## Gate-oxide loss beneath a polysilicon microtrench

A polysilicon film of thickness $h$ lies on a gate oxide of thickness $d$. A mask protects the gate, and the plasma removes the film beside it. The *open area* is the exposed surface far from the gate. The *foot* is the narrow strip next to the gate sidewall, where etching is faster and a microtrench forms. All depths and rates are vertical.

The selectivity $S$ is the polysilicon etch rate divided by the oxide etch rate, both taken in the open area. The foot etches $m$ times faster than the open area, with $m>1$ and the same $m$ in both materials. The open area *clears* when its last polysilicon is removed. *Punch-through* is the removal of the full oxide thickness at the foot.

**Result.** Up to the moment at which the open area clears, the foot loses the oxide thickness

$$x=\frac{(m-1)\,h}{S},$$

provided that $x\le d$. Oxide remains at the foot at that moment if and only if

$$S>S_c=\frac{(m-1)\,h}{d}.$$

At $S=S_c$ the foot oxide runs out exactly as the open area clears. For $S<S_c$ it runs out earlier, and $x$ is then the thickness that would have been removed from a thicker oxide.

### First derivation: a race between two clocks

Let the open-area polysilicon rate be a constant $r$. The four rates are then

| Place | Polysilicon | Oxide |
|---|---|---|
| Open area | $r$ | $r/S$ |
| Foot | $mr$ | $mr/S$ |

Start the clock when etching of the polysilicon begins. The film is removed at the foot at time $t_f$ and in the open area at time $t_o$:

$$t_f=\frac{h}{mr},\qquad t_o=\frac{h}{r}.$$

Since $m>1$, the foot clears first. At $t_f$ the open area has lost the thickness $rt_f=h/m$, so it still carries polysilicon of thickness $h(1-1/m)$. While this remainder is removed, the oxide at the foot is exposed for the time

$$t_o-t_f=\frac{h}{r}\left(1-\frac1m\right)=\frac{(m-1)h}{mr}.$$

Multiplication by the oxide rate at the foot gives the loss:

$$x=\frac{mr}{S}\,\frac{(m-1)h}{mr}=\frac{(m-1)h}{S}.$$

The factor $m$ cancels between the faster oxide etching and the exposure time, and $r$ cancels as well.

The criterion follows from the punch-through time $t_p$. The foot must lose the film at rate $mr$ and then the oxide at rate $mr/S$, so

$$t_p=\frac{h}{mr}+\frac{Sd}{mr}=\frac{h+Sd}{mr}.$$

Oxide remains at clearing if and only if $t_p>t_o$. Multiplying this inequality by the positive quantity $mr$ gives

$$h+Sd>mh,$$

which is $S>(m-1)h/d$.

### Second derivation: a budget of ions

This route counts ions per unit area and uses no etch times. Let $n_{\mathrm{Si}}$ be the number density of silicon atoms in the film and $n_{\mathrm{ox}}$ that of SiO₂ formula units in the oxide. Each arriving ion removes on average $Y_{\mathrm{Si}}$ silicon atoms from the film or $Y_{\mathrm{ox}}$ formula units from the oxide. These yields are fixed and are the same at the foot and in the open area.

Under an ion flux $J(t)$, the open-area rates are $Y_{\mathrm{Si}}J/n_{\mathrm{Si}}$ and $Y_{\mathrm{ox}}J/n_{\mathrm{ox}}$. Their ratio is independent of the flux:

$$S=\frac{Y_{\mathrm{Si}}/n_{\mathrm{Si}}}{Y_{\mathrm{ox}}/n_{\mathrm{ox}}}.$$

A column of the film with unit area contains $n_{\mathrm{Si}}h$ atoms. The open area therefore clears when its ion fluence, the time integral of $J$, reaches

$$\Phi_o=\frac{n_{\mathrm{Si}}h}{Y_{\mathrm{Si}}}.$$

The foot receives the flux $mJ(t)$, so its fluence at the same moment is $m\Phi_o$. Of this, $\Phi_o$ was spent on the film. The remaining $(m-1)\Phi_o$ was spent on an oxide layer of thickness $x$, which contains $n_{\mathrm{ox}}x$ formula units per unit area:

$$(m-1)\,\frac{n_{\mathrm{Si}}h}{Y_{\mathrm{Si}}}=\frac{n_{\mathrm{ox}}x}{Y_{\mathrm{ox}}}.$$

Solving for $x$ gives

$$x=(m-1)h\,\frac{n_{\mathrm{Si}}Y_{\mathrm{ox}}}{n_{\mathrm{ox}}Y_{\mathrm{Si}}}=\frac{(m-1)h}{S}.$$

For the criterion, compare the fluence received with the fluence needed to remove both layers. The latter is

$$\Phi_p=\frac{n_{\mathrm{Si}}h}{Y_{\mathrm{Si}}}+\frac{n_{\mathrm{ox}}d}{Y_{\mathrm{ox}}}=\Phi_o\left(1+\frac{Sd}{h}\right).$$

Oxide remains if and only if $\Phi_p>m\Phi_o$, hence if and only if $S>(m-1)h/d$.

The flux may vary in time, because it entered through its integral alone. As an example, let it rise as $J=J_0(1+\beta t/\tau)$, where $\tau=\Phi_o/J_0$ is the clearing time at constant flux $J_0$. With $s=t/\tau$, the open area clears at $s_o$ and the film at the foot is gone at $s_f$, where

$$s_o+\tfrac12\beta s_o^2=1,\qquad s_f+\tfrac12\beta s_f^2=\frac1m.$$

The oxide loss is then

$$x=\frac{mh}{S}\int_{s_f}^{s_o}(1+\beta s)\,ds=\frac{mh}{S}\left(1-\frac1m\right)=\frac{(m-1)h}{S}.$$

### A film on a tunnel oxide

Take $h=$ 200 nm, $d=$ 8 nm and $m=$ 1.3. The critical selectivity is

$$S_c=7.50.$$

When the film at the foot is gone, the open area still carries 46.2 nm of polysilicon. Let the open-area rate have the assumed constant value $r=$ 3 nm/s. The foot then clears after 51.3 s and the open area after 66.7 s. Two assumed selectivities lie on either side of $S_c$:

| Assumed $S$ | $(m-1)h/S$ (nm) | Foot oxide when the open area clears |
|---|---|---|
| 20 | 3 | 5 nm remains |
| 5 | 12 | none; punched through at 61.5 s |

For the rising flux, with an assumed $\beta=$ 0.5 and $S=$ 20, the two events occur at $s_f=$ 0.660 and $s_o=$ 0.828. The integral again gives a loss of 3 nm.

Selectivity $S$ is varied in the plot of the foot oxide loss $(m-1)h/S$ at open-area clearing, for three values of $m$ with $h=$ 200 nm and $d=$ 8 nm held fixed. Each curve crosses the oxide thickness $d$ at its own $S_c$, and a larger $m$ moves this crossing to a higher selectivity. Above the line for $d$, the curves give the thickness that would have been removed from a thicker oxide.

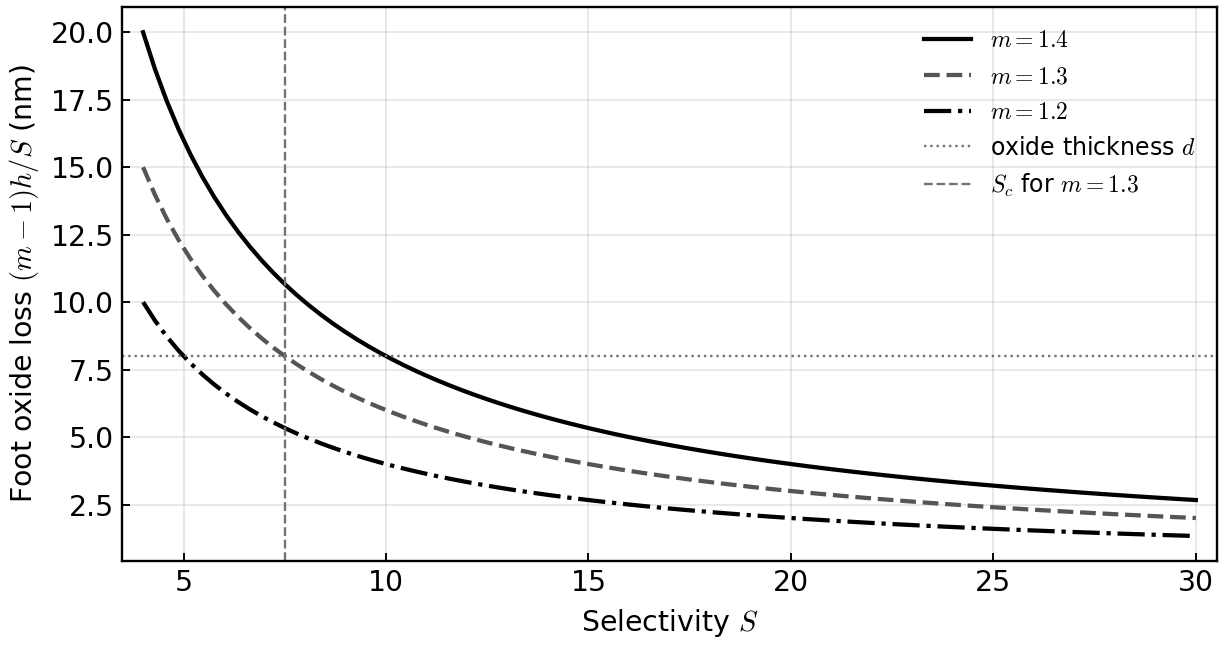

The oxide that remains sets a limit on overetching. Let etching at constant rates continue for a further time $ft_o$ after the open area clears. The foot oxide has then been exposed for $(1+f)t_o-t_f$, and its loss is

$$x_f=\frac{mr}{S}\left[(1+f)\frac hr-\frac{h}{mr}\right]=\frac{[m(1+f)-1]\,h}{S}.$$

Oxide remains if $x_f<d$, which requires

$$f<\frac1m\left(1+\frac{Sd}{h}\right)-1.$$

For $S=$ 20 this bound is 38.5 percent of the open-area clearing time. Survival up to clearing therefore does not by itself guarantee survival through a chosen overetch.

### What each route assumes

**Both routes** take $h$ and $d$ to be uniform and the interface to be sharp. Oxide removal starts as soon as the polysilicon above it is gone. The foot stays at the same lateral position, and material is removed vertically.

**The first route** assumes that all four rates are constant in time. It makes no assumption about how ions and neutral species share in the removal. The equal enhancement of both materials is a separate premise. If the foot enhanced polysilicon etching by $m$ but oxide etching by $q$, the same exposure time would give

$$x=\frac{qr}{S}\,\frac{(m-1)h}{mr}=\frac{q(m-1)h}{mS},$$

which reduces to the stated result when $q=m$.

**The second route** assumes that removal is proportional to ion fluence, with fixed yields that are the same at both places. The equal enhancement of both materials then follows from the larger ion flux at the foot. The flux may change in time. The flux ratio may change too, if $m$ is read as the foot fluence divided by the open-area fluence at the moment of clearing, because the budget uses that ratio alone.